Névot–Croce factor: the first term beyond small width

An error-function interface of rms width σ multiplies the Fresnel amplitude by exp(−2k₁k₂σ²), where k₁ and k₂ are the normal wavenumbers on its two sides. The result assumes that σ is small against 1/|k₁| and 1/|k₂|. I want to find the step that uses this assumption, keep the first term that the step throws away, and put a size on that term for X-rays near the critical angle of a silicon wafer.

1. Premises and conventions

The z axis points from the vacuum into a nonmagnetic solid. A plane wave of wavenumber k = 2π/λ and time factor exp(−iωt) arrives at grazing angle θ, with its electric field parallel to the surface. The relative permittivity is

ε(z) = 1 − (K²/k²) f(z),   f(z) = ½[1 + erf(z/(√2 σ))].   (1)

The slope f′ is a normalised Gaussian of rms width σ centred on z = 0, and I refer all phases to that plane. A rough surface with Gaussian heights has f as its lateral average. It enters these notes through that average, a premise I keep throughout.

I write K² = K₀²(1 − iη), with K₀ real and η > 0 describing absorption. A lossless solid means the limit η → 0. The normal wavenumbers are given by

k₁ = k sin θ,   k₂² = k₁² − K²,   Im k₂ > 0,

and the critical angle θc by k sin θc = K₀. The z-dependent factor ψ of the electric field obeys

ψ″ + k₁²ψ = K² f ψ.   (2)

I normalise ψ to exp(ik₂z) deep in the solid. Far out in the vacuum it is A exp(ik₁z) + B exp(−ik₁z), and the reflection amplitude is r = B/A. By "order n" I mean degree n in the small quantities k₁σ and k₂σ. Since K² = k₁² − k₂², the product K²σ² is of second order.

2. An identity for r

For p = +k₁ or p = −k₁, equation (2) gives

d/dz [exp(ipz)(ψ′ − ipψ)] = K² f ψ exp(ipz).

I integrate over all z. The bracket vanishes deep in the solid because Im k₂ > 0. In the vacuum it tends to −2ik₁B for p = k₁ and to 2ik₁A for p = −k₁. With the definition

I(p) = ∫ f(z) ψ(z) exp(ipz) dz,   (3)

this means 2ik₁B = K² I(k₁) and −2ik₁A = K² I(−k₁). Hence

r = −I(k₁)/I(−k₁).   (4)

Nothing has been assumed about the size of σ so far, but (4) still contains the unknown field.

3. Where the assumption enters

The Névot–Croce result follows from one replacement: in (3), I put the transmitted wave exp(ik₂z) in place of ψ. With q = k₂ + p, an integration by parts turns the integral into the Fourier transform of the Gaussian f′:

I₀(p) = (i/q) exp(−q²σ²/2).   (5)

The two values of q are k₂ + k₁ and k₂ − k₁, and their squares differ by 4k₁k₂. Equation (4) then gives

r_NC = r_F exp(−2k₁k₂σ²),   r_F = (k₁ − k₂)/(k₁ + k₂).   (6)

I did not expand the Gaussian in (5), so the replacement of ψ is the step that has to be justified by small σ. For a sharp step it costs nothing: f vanishes for z < 0, and ψ equals the transmitted wave for z > 0. For finite σ the weight f reaches into a region where the medium is not yet the bulk solid, and there the field is different.

To see by how much, I introduce the missing fraction of material, g(z) = 1 − f(z) = f(−z), and rewrite (2) as ψ″ + k₂²ψ = −K² g ψ. The solution with my normalisation satisfies

ψ(z) = exp(ik₂z) − K² ∫₀^∞ ds [sin(k₂s)/k₂] g(z + s) ψ(z + s),   (7)

as two differentiations confirm. The Névot–Croce step drops the integral in (7).

With lengths measured in units of σ, that integral carries the factor K²σ². Inside the transition the field therefore departs from the transmitted wave at second order, which is the order of the exponent in (6) itself. I have to show that this departure does not reach r at the same order.

The departure contributes to (3) within a layer whose thickness is of order σ, since f cuts it off on the vacuum side and g on the solid side. Its contribution to I is thus of order K²σ³, while I₀ is of order 1/q. The relative change is of order qK²σ³, which is third order, and (6) stands through second order. Each further iteration of (7) brings another factor K²σ². The second iteration starts at fifth order, so the first is enough for the third and fourth orders.

4. The first correction

I put exp(ik₂z) for ψ under the integral in (7) and insert the result in (3). In terms of the midpoint y = z + s/2, the addition to I₀ is

I₁(p) = −K² ∫₀^∞ ds [sin(k₂s)/k₂] exp[i(k₂ − p)s/2] ∫ dy W(y, s) exp(iqy),   (8)

W(y, s) = f(y − s/2) g(y + s/2).

The weight W confines both y and s to a few σ, so I can expand the other factors in powers of the wavenumbers. Because g(z) = f(−z), W is even in y, and the term linear in qy integrates to zero. The factor sin(k₂s)/k₂ equals s up to a relative term of second order. What remains is

I₁(p) = −K² [C₁ + (i/2)(k₂ − p) C₂ + O(σ⁵)],   (9)

where

Cₙ = ∫₀^∞ sⁿ C(s) ds,   C(s) = ∫ f(z) g(z + s) dz.

These moments can be found by reading f and g as probabilities. Let X and Y be independent Gaussian variables of zero mean and rms value σ. Then f(z) is the probability that X < z, and g(z + s) is the probability that Y > z + s. The integral of their product over z is the mean length of the interval X < z < Y − s, counted as zero when the interval is empty. With D = Y − X, and with a subscript + for the positive part,

C(s) = ⟨(D − s)₊⟩,   Cₙ = ⟨(D₊)ⁿ⁺²⟩/[(n + 1)(n + 2)].

D is Gaussian with variance 2σ², so ⟨(D₊)³⟩ = 4σ³/√π and ⟨(D₊)⁴⟩ = 6σ⁴. Therefore

C₁ = 2σ³/(3√π),   C₂ = σ⁴/2.   (10)

Now I divide (9) by (5). The Gaussian in (5) affects the quotient from fifth order on. Using q(k₂ − p) = k₂² − k₁² = −K², I get

I(p)/I₀(p) = 1 + i(k₂ + p)K²C₁ + ½K⁴C₂ + O(σ⁵).   (11)

In the logarithm of the ratio (4), whatever is the same for p = k₁ and p = −k₁ cancels. That removes the part ik₂K²C₁ of the third-order term and the whole fourth-order term. The square of the third-order term is of sixth order. I am left with

r = r_F exp[−2k₁k₂σ² + 2ik₁Δ + O(σ⁵)],   Δ = 2K²σ³/(3√π).   (12)

The first correction to the Névot–Croce exponent is thus of third order, and there is none of fourth order.

5. What the new term does

Moving any reflecting profile a distance d into the solid multiplies r by exp(2ik₁d). For a lossless solid Δ is real and independent of angle. To this order the graded surface then reflects like a Névot–Croce surface lying a distance Δ deeper than the midpoint of the profile.

Without absorption such a shift leaves the reflectivity R = |r|² unchanged, and I can carry that statement one order further. Above θc both wavenumbers are real. In the expansion of I/I₀, odd powers of the wavenumbers come from the exponentials and from the prefactor i/q, each power with a factor i, while K² and sin(k₂s)/k₂ are real and even. All odd orders of ln(r/r_NC) are therefore imaginary, and R cannot differ from the Névot–Croce value before sixth order. Below θc the transmitted wave is real, so ψ is real and |A| = |B|. Then R = 1, which (6) also gives.

With absorption, Δ = Δ₀(1 − iη), where Δ₀ = 2K₀²σ³/(3√π). Splitting (12) into phase and modulus, with R_F = |r_F|², gives

arg(r/r_F) = φ_NC + δφ,   φ_NC = −2k₁σ² Im k₂,   δφ = 2k₁Δ₀,   (13)

ln(R/R_F) = −L + G,   L = 4k₁σ² Re k₂,   G = 4ηk₁Δ₀.   (14)

L is the Névot–Croce loss of reflectivity, and G is the part that the correction gives back. If I read a width from R at one angle using (6), with K² known, I obtain σ√(1 − G/L) in place of σ.

The critical angle needs separate attention, because the Névot–Croce exponent is proportional to k₂ and the correction is not. The ratio of their moduli is

ρ = |Δ|/(|k₂|σ²) = 2|K²|σ/(3√π |k₂|).   (15)

In a lossless solid k₂ vanishes at θc, so the correction is the leading effect of the width there. It exceeds the Névot–Croce exponent wherever |k₁² − K₀²| < 4K₀⁴σ²/(9π). To first order in the angular offset, this window is

|θ − θc| < [2K₀²σ²/(9π)] tan θc.   (16)

With absorption, |k₂|² = |k₁² − K₀² + iηK₀²| has the minimum value ηK₀², reached at θc. The ratio then peaks there at

ρ_max = [2K₀σ/(3√π)] √[(1 + η²)/η].   (17)

6. Size for the wafer

The wavelength is 0.154 nm. I represent the silicon wafer by a model solid whose electrons respond as free charges, so that K₀² = nₑe²/(ε₀mₑc²). I assume an electron density nₑ = 700 nm⁻³, an absorption ratio η = 0.02 and a width σ = 0.5 nm. All the numbers below belong to this model.

These parameters give K₀ = 0.157 nm⁻¹, θc = 0.221° and K₀σ = 0.0787. The apparent shift of the surface is Δ₀ = 0.00117 nm, or 0.23 percent of the width. Equations (13) and (14) give the following values below, at and above the critical angle. The largest value of (k₁ + |k₂|)σ among the three cases is 0.29.

k₁/K₀ | 1/2 | 1 | 2
θ (degrees) | 0.111 | 0.221 | 0.442
Fresnel reflectivity R_F | 0.977 | 0.672 | 0.00516
Névot–Croce phase φ_NC (rad) | −0.00537 | −0.00124 | −1.43 × 10⁻⁴
Phase correction δφ (rad) | 1.83 × 10⁻⁴ | 3.67 × 10⁻⁴ | 7.34 × 10⁻⁴
Névot–Croce loss L | 1.43 × 10⁻⁴ | 0.00248 | 0.0859
Gain G | 7.34 × 10⁻⁶ | 1.47 × 10⁻⁵ | 2.94 × 10⁻⁵
G/L (percent) | 5.13 | 0.592 | 0.0342

At θc the correction cancels 30 percent of the Névot–Croce phase. At k₁ = 2K₀ it is larger than that phase and reverses the sign of the sum, because the Névot–Croce exponent there is nearly real.

The plot below follows the four terms of (13) and (14) through the critical angle, for K₀σ = 0.0787 and η = 0.02. Near θc the Névot–Croce phase falls steeply in magnitude and the loss L rises steeply, while the corrections δφ and G simply grow in proportion to k₁. As a result δφ overtakes −φ_NC just above the critical angle, at k₁/K₀ = 1.06, whereas G stays far below L over the whole range.

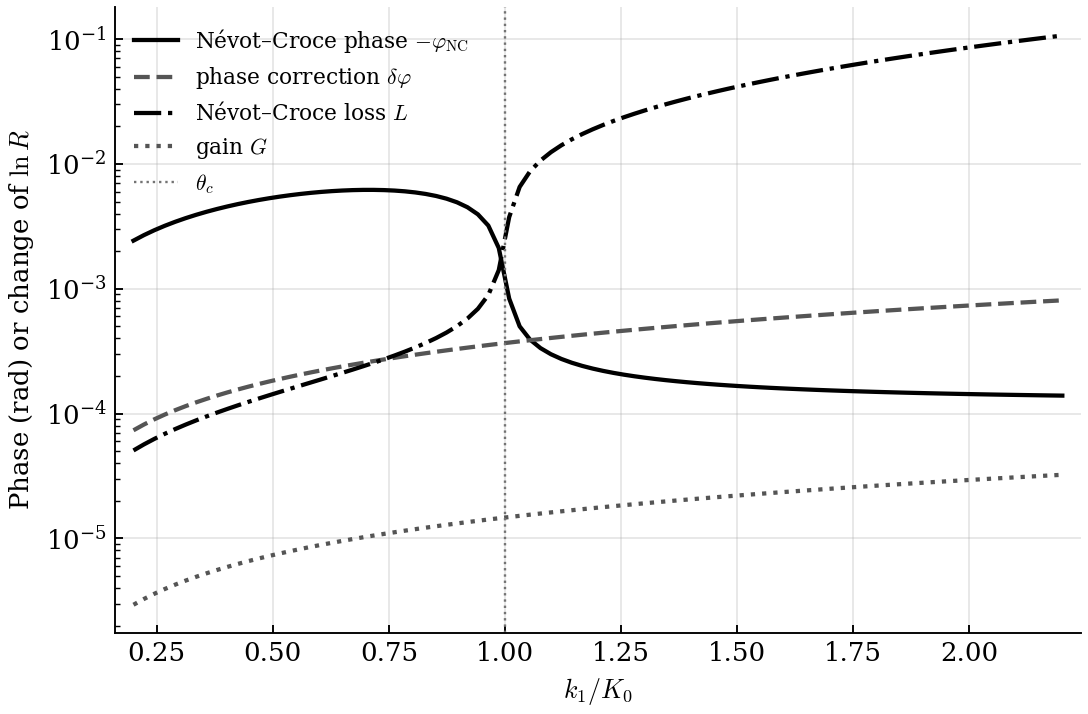

Without absorption, the window (16) would have a half-width of 1.7 × 10⁻⁶ rad. With the assumed absorption there is no such window: ρ_max = 0.21, so the correction stays below the Névot–Croce exponent at every angle.

Of the three cases, G/L is largest under total reflection. There I put κ² = K₀² − k₁², and for ηK₀² ≪ κ² I have Re k₂ ≈ ηK₀²/(2κ). The absorption ratio drops out of the quotient:

G/L ≈ 4κσ/(3√π).   (18)

This is of first order in the width, although L and G separately vanish with η. A width read from the reflectivity with (6) comes out too small by 2.6 percent at k₁ = K₀/2, by 0.30 percent at θc and by 0.017 percent at k₁ = 2K₀.

7. Check against the wave equation

To test (12) without using (4) or the expansion, I integrate (2) by Numerov's method with step σ/2 across −5σ ≤ z ≤ 5σ. I start from the transmitted wave and split the field on the vacuum side into its incident and reflected parts.

For η = 0 the phase of r/r_NC comes out as 1.83 × 10⁻⁴, 3.66 × 10⁻⁴ and 7.35 × 10⁻⁴ rad at k₁/K₀ = 1/2, 1 and 2. Each value is within one percent of δφ in the table. At k₁ = 2K₀ the computed modulus differs from |r_NC| by less than a thousandth of the difference between |r_F| and |r_NC|. With the assumed absorption, the integration at θc gives ln(R/|r_NC|²) = 1.46 × 10⁻⁵, within one percent of G.

For the profile (1), with the field parallel to the surface and k₁σ and |k₂|σ small, the price of the Névot–Croce step is therefore the factor exp(2ik₁Δ). At the critical angle of the model wafer, this factor increases arg r by 3.67 × 10⁻⁴ rad and raises the reflectivity by a fraction 1.47 × 10⁻⁵.